\textbf{Question.} I model electrons at an etched fin sidewall as a two-dimensional gas in one isotropic parabolic subband. The zero-mean, statistically homogeneous wall displacement $\delta(\mathbf r)$ has the correlation
\begin{equation}
\langle\delta(\mathbf r_0)\delta(\mathbf r_0+\mathbf r)\rangle=\Delta^2e^{-r/L},\qquad L=10\ \mathrm{nm}.
\end{equation}
The unscreened perturbation is $F\,\delta(\mathbf r)$ with constant $F$. I assume $\Delta=0.4$ nm, $F=0.02$ eV/nm and an effective mass $m=0.3\,m_e$. What is the momentum relaxation rate at in-plane kinetic energy $\varepsilon=30$ meV, and how does it depend on the wavenumber $k$ for small and large $kL$?

\bigskip
\textbf{Answer.} Take plane waves normalised on a wall area $A$ with $\sqrt A\gg L$, and use Fermi's golden rule.

\textbf{1. Roughness spectrum.} Averaging over the roughness gives $\langle|M|^2\rangle=F^2S(q)/A$, where
\begin{equation}
S(q)=2\pi\Delta^2\int_0^\infty re^{-r/L}J_0(qr)\,dr
=\frac{2\pi\Delta^2L^2}{(1+q^2L^2)^{3/2}}.
\end{equation}
The integral is $-d/ds$ of $\int_0^\infty e^{-sr}J_0(qr)\,dr=(s^2+q^2)^{-1/2}$ at $s=1/L$.

\textbf{2. Angular integral.} Elastic scattering through an angle $\theta$ has $q=2k\sin(\theta/2)$ and relaxes momentum with weight $1-\cos\theta$. Replace the sum over final states by $A\int d^2k'/(2\pi)^2$ and use $k'dk'=(m/\hbar^2)\,d\varepsilon'$:
\begin{equation}
\frac1\tau=\frac{mF^2}{2\pi\hbar^3}\int_0^{2\pi}S(q)(1-\cos\theta)\,d\theta .
\end{equation}
With $\varphi=\theta/2$, $a=2kL$ and $\Gamma_0=mF^2\Delta^2L^2/\hbar^3$,
\begin{equation}
\frac1\tau=8\Gamma_0\int_0^{\pi/2}\frac{\sin^2\varphi\,d\varphi}{(1+a^2\sin^2\varphi)^{3/2}} .
\end{equation}

\textbf{3. Elliptic form.} Substitute $\varphi\to\pi/2-\varphi$ and define $p=a^2/(1+a^2)$ and $D=\sqrt{1-p\sin^2\varphi}$. The integral becomes $(1+a^2)^{-3/2}\int_0^{\pi/2}\cos^2\varphi\,D^{-3}d\varphi$. Since $d(\sin\varphi/D)/d\varphi=\cos\varphi/D^3$, integration by parts gives
\begin{equation}
\int_0^{\pi/2}\frac{\cos^2\varphi}{D^3}\,d\varphi=\int_0^{\pi/2}\frac{\sin^2\varphi}{D}\,d\varphi=\frac{K(p)-E(p)}{p},
\end{equation}
where $K(p)=\int_0^{\pi/2}D^{-1}d\varphi$ and $E(p)=\int_0^{\pi/2}D\,d\varphi$. Hence
\begin{equation}
\boxed{\frac1\tau=\frac{8mF^2\Delta^2L^2}{\hbar^3}\,\frac{K(p)-E(p)}{a^2\sqrt{1+a^2}}}
\end{equation}

\textbf{4. Numbers.} The wavenumber is
\begin{equation}
k=\frac{\sqrt{2m\varepsilon}}{\hbar}=0.486\ \mathrm{nm^{-1}},
\end{equation}
so $a=9.72$, $p=0.9895$, $K=3.673$ and $E=1.017$. The prefactor is
\begin{equation}
\Gamma_0=\frac{(F\Delta)^2}{\hbar}\,\frac{mL^2}{\hbar^2}
=\frac{(8\ \mathrm{meV})^2\,(0.394\ \mathrm{meV^{-1}})}{0.658\ \mathrm{meV\,ps}}
=38.3\ \mathrm{ps^{-1}} .
\end{equation}
The boxed formula then gives
\begin{equation}
\frac1\tau=0.881\ \mathrm{ps^{-1}},\qquad \tau=1.14\ \mathrm{ps}.
\end{equation}
These values belong to the model with the assumed $\Delta$, $F$ and $m$.

\textbf{5. Limits at fixed $L$.} For $kL\ll1$, $K-E\to\pi p/4$ and $p\to a^2$, so the rate becomes independent of $k$:
\begin{equation}
\frac1\tau\to2\pi\Gamma_0 .
\end{equation}
For $kL\gg1$, $K\to\ln(4a)$ and $E\to1$, so
\begin{equation}
\frac1\tau\to\Gamma_0\,\frac{\ln(8kL)-1}{(kL)^3},
\end{equation}
whose leading dependence is $\ln(kL)/(kL)^3$. At the present $kL=4.86$ this asymptotic expression gives $0.887\ \mathrm{ps^{-1}}$, against $0.881\ \mathrm{ps^{-1}}$ from the boxed formula.

The relaxation rate levels off at $2\pi\Gamma_0$ for small $kL$ and falls steeply for large $kL$, with the present energy of $30$ meV on the falling part. The curve is the boxed formula with $k$ varied at fixed $L=10$ nm, $\Delta=0.4$ nm, $F=0.02$ eV/nm and $m=0.3\,m_e$.

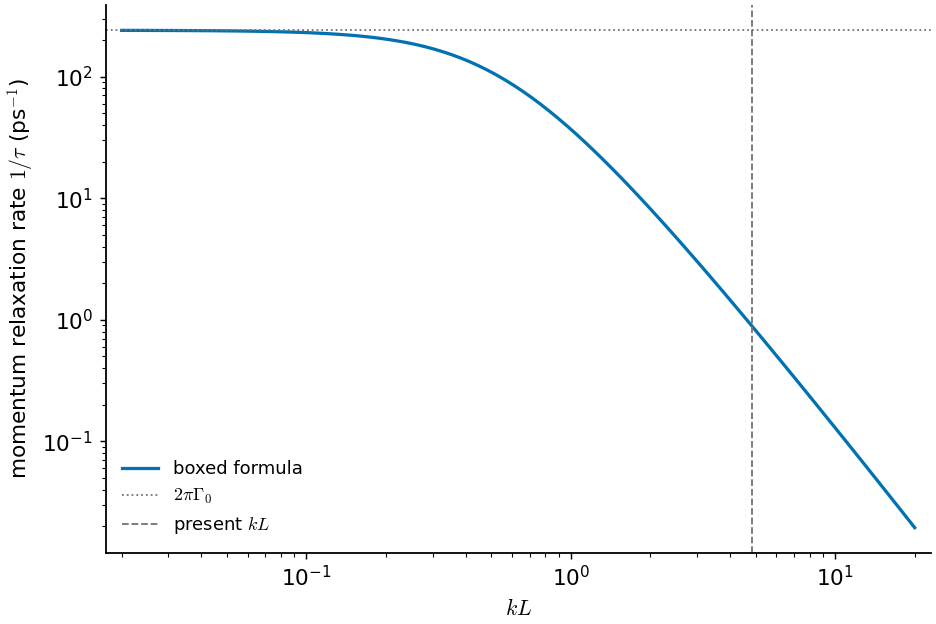

